# Appendix. Alias-free nonlocal projectors and the double grid

**Conventions.** A cubic cell of side $L=Nh$ carries the grid $\mathbf r_{\mathbf j}=h\mathbf j$, $\mathbf j\in\mathbb Z^3$, continued through all space. Its reciprocal spacing is $\Gamma=2\pi/h$. An orbital is a finite sum

$$\psi(\mathbf r)=\sum_{\mathbf K}c_{\mathbf K}\,e^{i\mathbf K\cdot\mathbf r},\qquad |\mathbf K|\le G_{\max},$$

where $\mathbf K$ is the Bloch vector plus a reciprocal vector of the cell. We require $\Gamma>2G_{\max}$. Fourier transforms are $\hat\beta(\mathbf q)=\int\beta(\mathbf r)e^{-i\mathbf q\cdot\mathbf r}d^3r$. The projector $\beta$ is real, smooth, rapidly decreasing and normalised to $\int\beta^2d^3r=1$. For an atom at $\boldsymbol\tau$, the projection and its replacement on the grid are

$$P(\boldsymbol\tau)=\int\beta(\mathbf r-\boldsymbol\tau)\,\psi(\mathbf r)\,d^3r,\qquad S(\boldsymbol\tau)=h^3\sum_{\mathbf j}\chi(\mathbf r_{\mathbf j}-\boldsymbol\tau)\,\psi(\mathbf r_{\mathbf j}),$$

with a real weight function $\chi$ that is to be chosen. The choice $\chi=\beta$ is called plain sampling.

## Problem 1. The aliases of a grid sum

Express $P$ and $S$ through $\hat\beta$ and $\hat\chi$.

**Solution.** Inserting the plane waves gives

$$P=\sum_{\mathbf K}c_{\mathbf K}e^{i\mathbf K\cdot\boldsymbol\tau}\hat\beta^*(\mathbf K),\qquad S=\sum_{\mathbf K}c_{\mathbf K}e^{i\mathbf K\cdot\boldsymbol\tau}s(\mathbf K,\boldsymbol\tau),\tag{1}$$

where $s=h^3\sum_{\mathbf j}\chi(\mathbf r_{\mathbf j}-\boldsymbol\tau)e^{i\mathbf K\cdot(\mathbf r_{\mathbf j}-\boldsymbol\tau)}$. Shifting $\boldsymbol\tau$ by a grid vector relabels the terms, so $s$ is periodic in $\boldsymbol\tau$. Its Fourier coefficient with index $\mathbf n\in\mathbb Z^3$ is the average of $s\,e^{-i\Gamma\mathbf n\cdot\boldsymbol\tau}$ over one grid cube. With $\mathbf y=\mathbf r_{\mathbf j}-\boldsymbol\tau$ we have $e^{-i\Gamma\mathbf n\cdot\boldsymbol\tau}=e^{i\Gamma\mathbf n\cdot\mathbf y}$, and the cubes belonging to all $\mathbf j$ fill space. The coefficient is therefore $\int\chi(\mathbf y)e^{i(\mathbf K+\Gamma\mathbf n)\cdot\mathbf y}d^3y$, and

$$s(\mathbf K,\boldsymbol\tau)=\sum_{\mathbf n}\hat\chi^*(\mathbf K+\Gamma\mathbf n)\,e^{i\Gamma\mathbf n\cdot\boldsymbol\tau}.\tag{2}$$

This is Poisson's summation formula. It holds pointwise if $\chi$ is smooth and rapidly decreasing, and in the mean square over $\boldsymbol\tau$ if $\chi$ is bounded and vanishes outside a sphere. The terms with $\mathbf n\ne0$ are the aliases. They make $s$ depend on the position of the atom relative to the grid.

## Problem 2. An alias-free weight function

Show that a smooth, rapidly decreasing $\chi$ gives $S=P$ for every orbital and every $\boldsymbol\tau$ if

$$\hat\chi(\mathbf q)=\begin{cases}\hat\beta(\mathbf q),&q\le G_{\max},\\[2pt]0,&q\ge\Gamma-G_{\max}.\end{cases}\tag{3}$$

Can such a function vanish outside a sphere?

**Solution.** For $\mathbf n\ne0$ the triangle inequality gives $|\mathbf K+\Gamma\mathbf n|\ge\Gamma-G_{\max}$, so the second condition removes every alias from Eq. (2). The first turns the remaining term into $\hat\beta^*(\mathbf K)$, and Eq. (1) gives $S=P$. Since the equality holds for all $\boldsymbol\tau$, the gradients agree too. A nonlocal energy proportional to $|P|^2$ and its force at fixed $c_{\mathbf K}$ are thus both reproduced.

The argument places no condition on the values in the gap $G_{\max}<q<\Gamma-G_{\max}$, which has positive width because $\Gamma>2G_{\max}$. One solution is $\hat\beta$ times a smooth step that falls from 1 to 0 across the gap.

By the Paley–Wiener theorem, a function of bounded support has an entire transform, and an entire function that vanishes on an open set of real wave vectors is zero. A nonzero $\chi$ obeying Eq. (3) therefore has a tail outside every sphere. Restricting the sum to a sphere of radius $R_0$ cuts off this tail.

## Problem 3. The error of truncation

Measure the error of a weight function by the dimensionless number

$$\mathcal E^2=\int_{K\le G_{\max}}\frac{d^3K}{(2\pi)^3}\,\Big\langle\big|s(\mathbf K,\boldsymbol\tau)-\hat\beta^*(\mathbf K)\big|^2\Big\rangle_{\boldsymbol\tau},$$

where the brackets average over a grid cube. Let $\chi$ be square integrable and obey Eq. (3), and let $\chi_R$ equal $\chi$ for $r\le R_0$ and zero outside. Bound the error of $\chi_R$ by the tail

$$T=\int_{r>R_0}\chi^2\,d^3r.$$

**Solution.** Parseval's theorem for the series (2) splits the error of a weight function $\chi$ into $\mathcal E^2=\mathcal E_0^2+\mathcal E_{\rm a}^2$, with

$$\mathcal E_0^2=\int_{K\le G_{\max}}\frac{d^3K}{(2\pi)^3}\,|\hat\chi(\mathbf K)-\hat\beta(\mathbf K)|^2,\qquad \mathcal E_{\rm a}^2=\sum_{\mathbf n\ne0}\int_{K\le G_{\max}}\frac{d^3K}{(2\pi)^3}\,|\hat\chi(\mathbf K+\Gamma\mathbf n)|^2.\tag{4}$$

The first part is the error of the position average of $s$. The second is the variance of $s$ with position.

A square-integrable $\chi$ obeying Eq. (3) has an integrable transform and is bounded, so Eq. (4) applies to $\chi_R$. Write $\chi_R=\chi-t$, where $t$ is the tail. By Eq. (3), $\hat\chi_R-\hat\beta=-\hat t$ in the central ball of radius $G_{\max}$, and $\hat\chi_R=-\hat t$ in the balls of the same radius centred at $\Gamma\mathbf n\ne0$. Hence $\mathcal E^2$ is the integral of $|\hat t|^2/(2\pi)^3$ over all these balls. They are disjoint because $\Gamma>2G_{\max}$. Extending the integral to all $\mathbf q$ and using Plancherel's theorem gives

$$\mathcal E[\chi_R]\le\sqrt T.\tag{5}$$

## Problem 4. The best use of the gap

Let $\beta$ and $\chi$ be radial functions times the same real, normalised spherical harmonic $Y_{lm}$. Find the values in the gap that minimise $T$.

**Solution.** Write $\chi=\chi_l(r)Y_{lm}$ and introduce the transform pair

$$u(q)=\sqrt{\frac2\pi}\int_0^\infty qr\,j_l(qr)\,r\chi_l(r)\,dr,\qquad r\chi_l(r)=\sqrt{\frac2\pi}\int_0^\infty qr\,j_l(qr)\,u(q)\,dq,$$

where $j_l$ is the spherical Bessel function. This transform preserves the norm, and $\hat\chi=(2\pi)^{3/2}(-i)^lY_{lm}\,u/q$. Let $u_\beta$ be the corresponding transform of $\beta$. Equation (3) fixes $u=u_\beta$ below the gap and $u=0$ above it.

The tail is the whole norm minus the norm inside $R_0$:

$$T=\int u^2\,dq-\iint u(q)A(q,q')u(q')\,dq\,dq',\qquad A(q,q')=\frac2\pi\,qq'\int_0^{R_0}r^2j_l(qr)j_l(q'r)\,dr.\tag{6}$$

For $l=0$ the integrand is a product of sines, and

$$A(q,q')=\frac1\pi\left[\frac{\sin(q-q')R_0}{q-q'}-\frac{\sin(q+q')R_0}{q+q'}\right].$$

Varying $u$ in the gap gives, for $q$ in the gap, the linear equation

$$u(q)-\int_{G_{\max}}^{\Gamma-G_{\max}}A(q,q')u(q')\,dq'=\int_0^{G_{\max}}A(q,q')u_\beta(q')\,dq'.\tag{7}$$

Restricted to the gap, $A$ is a compact symmetric operator. Each eigenvalue is the fraction of norm inside $R_0$ of a function whose spectrum lies in the gap. By the argument of Problem 2 this fraction is less than 1. Thus $1-A$ is positive definite and invertible there, and Eq. (7) has a unique solution. Adding a nonzero $\delta u$ in the gap raises $T$ by $\int\delta u\,(1-A)\,\delta u\,dq>0$, so the solution is the minimum.

## Problem 5. The double grid as a filter

A fine grid has the points $\mathbf x_{\mathbf a}=h\mathbf a/M$, with $\mathbf a\in\mathbb Z^3$ and a whole number $M$. The orbital is interpolated onto it by the matrix $I_{\mathbf a\mathbf j}=\varphi(\mathbf x_{\mathbf a}-\mathbf r_{\mathbf j})$. The stencil $\varphi$ is real, even, and nonzero at finitely many fine-grid vectors. Show that

$$S_{\rm dg}=\Big(\frac hM\Big)^3\sum_{\mathbf a}\beta(\mathbf x_{\mathbf a}-\boldsymbol\tau)\sum_{\mathbf j}I_{\mathbf a\mathbf j}\,\psi(\mathbf r_{\mathbf j})$$

is a coarse-grid sum, and find its weight function.

**Solution.** Exchanging the two sums gives

$$S_{\rm dg}=h^3\sum_{\mathbf j}w_{\mathbf j}\,\psi(\mathbf r_{\mathbf j}),\qquad w=M^{-3}I^{\mathsf T}\beta,\tag{8}$$

where $\beta$ stands for the vector of fine-grid samples and $M^{-3}$ is the ratio of the volume elements. The weights do not contain the orbital, so one set serves all orbitals at a given $\boldsymbol\tau$.

For fixed $\mathbf j$, the difference $\mathbf x_{\mathbf a}-\mathbf r_{\mathbf j}$ runs over the fine grid. Relabelling shows that $w_{\mathbf j}=\chi(\mathbf r_{\mathbf j}-\boldsymbol\tau)$ with

$$\chi(\mathbf r)=M^{-3}\sum_{\mathbf a}\varphi(\mathbf x_{\mathbf a})\,\beta(\mathbf r+\mathbf x_{\mathbf a}).$$

Each shift multiplies the transform by a phase, so

$$\hat\chi(\mathbf q)=F(\mathbf q)\,\hat\beta(\mathbf q),\qquad F(\mathbf q)=M^{-3}\sum_{\mathbf a}\varphi(\mathbf x_{\mathbf a})\,e^{i\mathbf q\cdot\mathbf x_{\mathbf a}}.\tag{9}$$

The double grid therefore samples the projector filtered by the interpolation symbol $F$, and Eqs. (2) and (4) apply to it. The symbol is a trigonometric polynomial, which cannot equal 1 on one open set and 0 on another. If $\hat\beta$ has no zeros, no finite stencil satisfies Eq. (3).

## Problem 6. Two stencils

Take $M=2$. Along each axis, keep the values at the coarse points and fill in the midpoints by two-point or four-point Lagrange interpolation. Find the symbols and their range.

**Solution.** The stencil is a product over the axes, so $F=f(q_x)f(q_y)f(q_z)$. The two-point rule has weights $1/2$ at $\pm h/2$. The four-point rule has weights $p_1$ at $\pm h/2$ and $p_3$ at $\pm3h/2$. Reproducing the functions $1$ and $x^2$ requires $2(p_1+p_3)=1$ and $p_1+9p_3=0$, while odd powers are reproduced by symmetry. Hence $p_1=9/16$ and $p_3=-1/16$. With $\theta=qh/2$, Eq. (9) gives

$$f_2=\tfrac12(1+\cos\theta),\qquad f_4=\tfrac12+\tfrac9{16}\cos\theta-\tfrac1{16}\cos3\theta=\tfrac14(1+\cos\theta)^2(2-\cos\theta).\tag{10}$$

Both are non-negative. Replacing $q$ by $\Gamma-q$ sends $\theta$ to $\pi-\theta$ and reverses the sign of both cosines, so

$$f(q)+f(\Gamma-q)=1.$$

It follows that $0\le f\le1$. Along an axis, the fraction of $\hat\beta$ lost at $K$ equals the fraction retained at the alias $K-\Gamma$.

## Problem 7. A silicon cell of 216 atoms

Model the cell as $3\times3\times3$ diamond cubes of eight atoms each, with an assumed lattice constant of 5.4 Å. Assume $N$ = 60 points per edge and $\Gamma=3G_{\max}$. Give each atom one assumed $s$ projector,

$$\beta(r)=(\pi\sigma^2)^{-3/4}e^{-r^2/2\sigma^2},$$

with an assumed width $\sigma$ = 0.2 Å. For this model, compare plain sampling, the two double grids and the optimised filter, and count the terms in one projection.

**Solution.** The cell has $L$ = 16.2 Å, $h$ = 0.270 Å and $\Gamma$ = 23.3 Å$^{-1}$. The gap runs from $G_{\max}$ = 7.76 Å$^{-1}$ to 15.5 Å$^{-1}$, and the cutoff energy is $\hbar^2G_{\max}^2/2m_e$ = 229 eV. The transforms of the projector are

$$\frac{|\hat\beta|^2}{(2\pi)^3}=g(q_x)g(q_y)g(q_z),\qquad g(q)=\frac{\sigma}{\sqrt\pi}e^{-\sigma^2q^2},\qquad u_\beta=\frac{2\sigma^{3/2}}{\pi^{1/4}}\,q\,e^{-\sigma^2q^2/2}.$$

*Plain sampling and double grids.* Here the Gaussian is left untruncated, and plain sampling corresponds to $f=1$. Integrating $g(K_y)g(K_z)$ over the slice of the central ball at $K_x=K$ gives

$$d(K)=1-e^{-\sigma^2(G_{\max}^2-K^2)}.$$

Define

$$C_0=\int_{-G_{\max}}^{G_{\max}}[1-f(K)]^2g(K)\,d(K)\,dK,\qquad C_1=6\int_{-G_{\max}}^{G_{\max}}f(K+\Gamma)^2g(K+\Gamma)\,d(K)\,dK.$$

Since $0\le f\le1$, we have $1-F\ge1-f(K_x)$, and so $\mathcal E_0^2\ge C_0$. For the same reason the six nearest alias balls contribute at most $C_1$ to $\mathcal E_{\rm a}^2$, with equality for plain sampling. The other alias balls lie beyond $q_*=\sqrt2\,\Gamma-G_{\max}$. They contribute at most

$$Q=\int_{q_*}^\infty u_\beta^2\,dq=\operatorname{erfc}(\sigma q_*)+\frac{2\sigma q_*}{\sqrt\pi}e^{-\sigma^2q_*^2},$$

which equals 5.9 × 10⁻¹¹. Plain sampling therefore has $C_1\le\mathcal E^2\le C_1+Q$, and the double grids have $\mathcal E_{\rm a}^2\le C_1+Q$.

| Scheme | $\sqrt{C_0}$ | $\sqrt{C_1}$ |
|---|---|---|
| Plain sampling | 0 | 0.0032 |
| Double grid, two points | 0.053 | 6.1 × 10⁻⁴ |
| Double grid, four points | 0.019 | 3.2 × 10⁻⁴ |

Both double grids reduce the position-dependent error $\mathcal E_{\rm a}$. For this orbital bandwidth, however, both introduce an error $\mathcal E_0$ that exceeds the whole error of plain sampling.

*Optimised filter.* We discretise Eqs. (6) and (7) with Fejér's first quadrature rule, using 24 nodes below the gap and 24 inside it. Equation (7) becomes a linear system of order 24, and Eq. (6) gives the tail.

Averaged over the position of the atom, a sphere of radius $R_0$ contains $N_R=4\pi R_0^3/3h^3$ grid points. The plane-wave sum for $P$ in Eq. (1) has about $N_{\rm pw}=L^3G_{\max}^3/6\pi^2$ = 3.35 × 10⁴ terms, which is the volume of the central ball divided by the volume per wave vector.

| $R_0$ (Å) | $\sqrt T$ | $N_R$ | $N_{\rm pw}/N_R$ |
|---|---|---|---|
| 1.0 | 0.0010 | 213 | 157 |
| 1.5 | 1.2 × 10⁻⁴ | 718 | 46.7 |
| 2.0 | 1.5 × 10⁻⁵ | 1703 | 19.7 |

At $R_0$ = 1.5 Å, Eq. (5) bounds the whole error of the truncated filter by 1.2 × 10⁻⁴. The error of plain sampling is larger than this bound by a factor of 28, and the errors of both double grids are larger still. One projection then takes 718 terms on average, fewer than the plane-wave sum by a factor of 46.7.

The projector width $\sigma$ is varied in the figure at fixed $h$ = 0.270 Å and $\Gamma=3G_{\max}$. The alias terms $\sqrt{C_1}$ fall steeply as the projector widens, while the lower bounds $\sqrt{C_0}$ on the errors of the double grids change little, so the error of plain sampling drops below both bounds. The single point is the bound $\sqrt T$ on the whole error of the optimised filter for $\sigma$ = 0.2 Å and $R_0$ = 1.5 Å, and it lies below all five curves at that width.

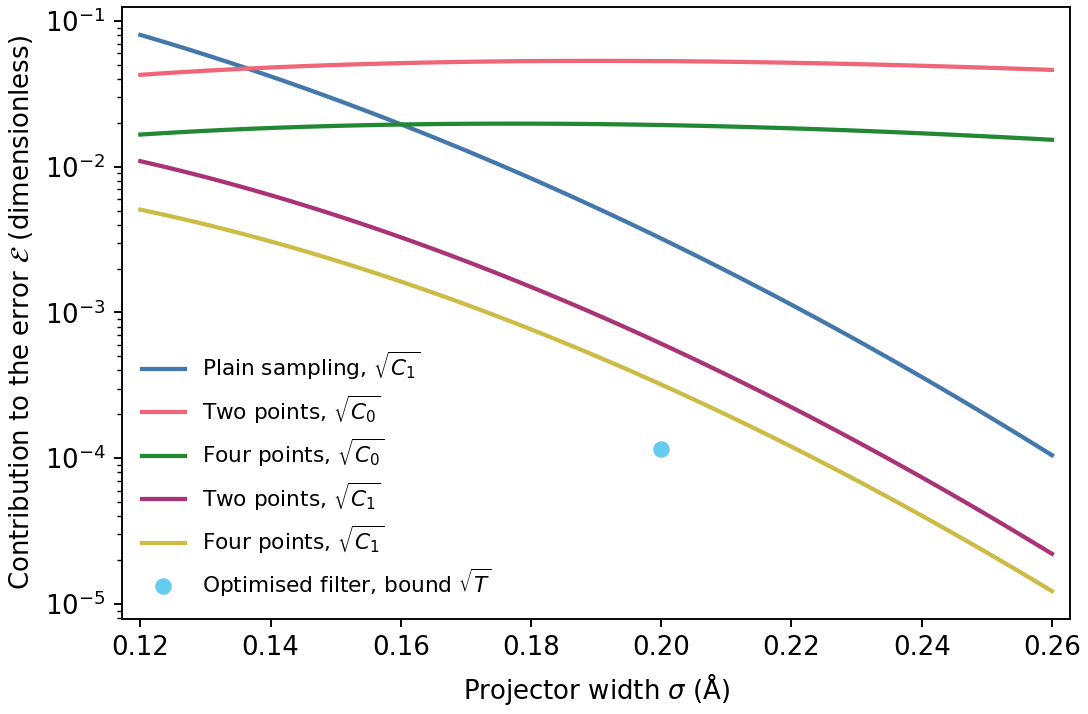

Equations (5)–(7) do not contain $L$. At fixed $h$, $G_{\max}$ and $R_0$, the error bound and $N_R$ are therefore unchanged as the cell grows, whereas $N_{\rm pw}$ grows in proportion to the number of atoms $N_{\rm at}$. If the numbers of orbitals and projectors are both proportional to $N_{\rm at}$, the full set of projections takes of order $N_{\rm at}^2$ operations for orbitals given on the grid, against $N_{\rm at}^3$ for the plane-wave sums.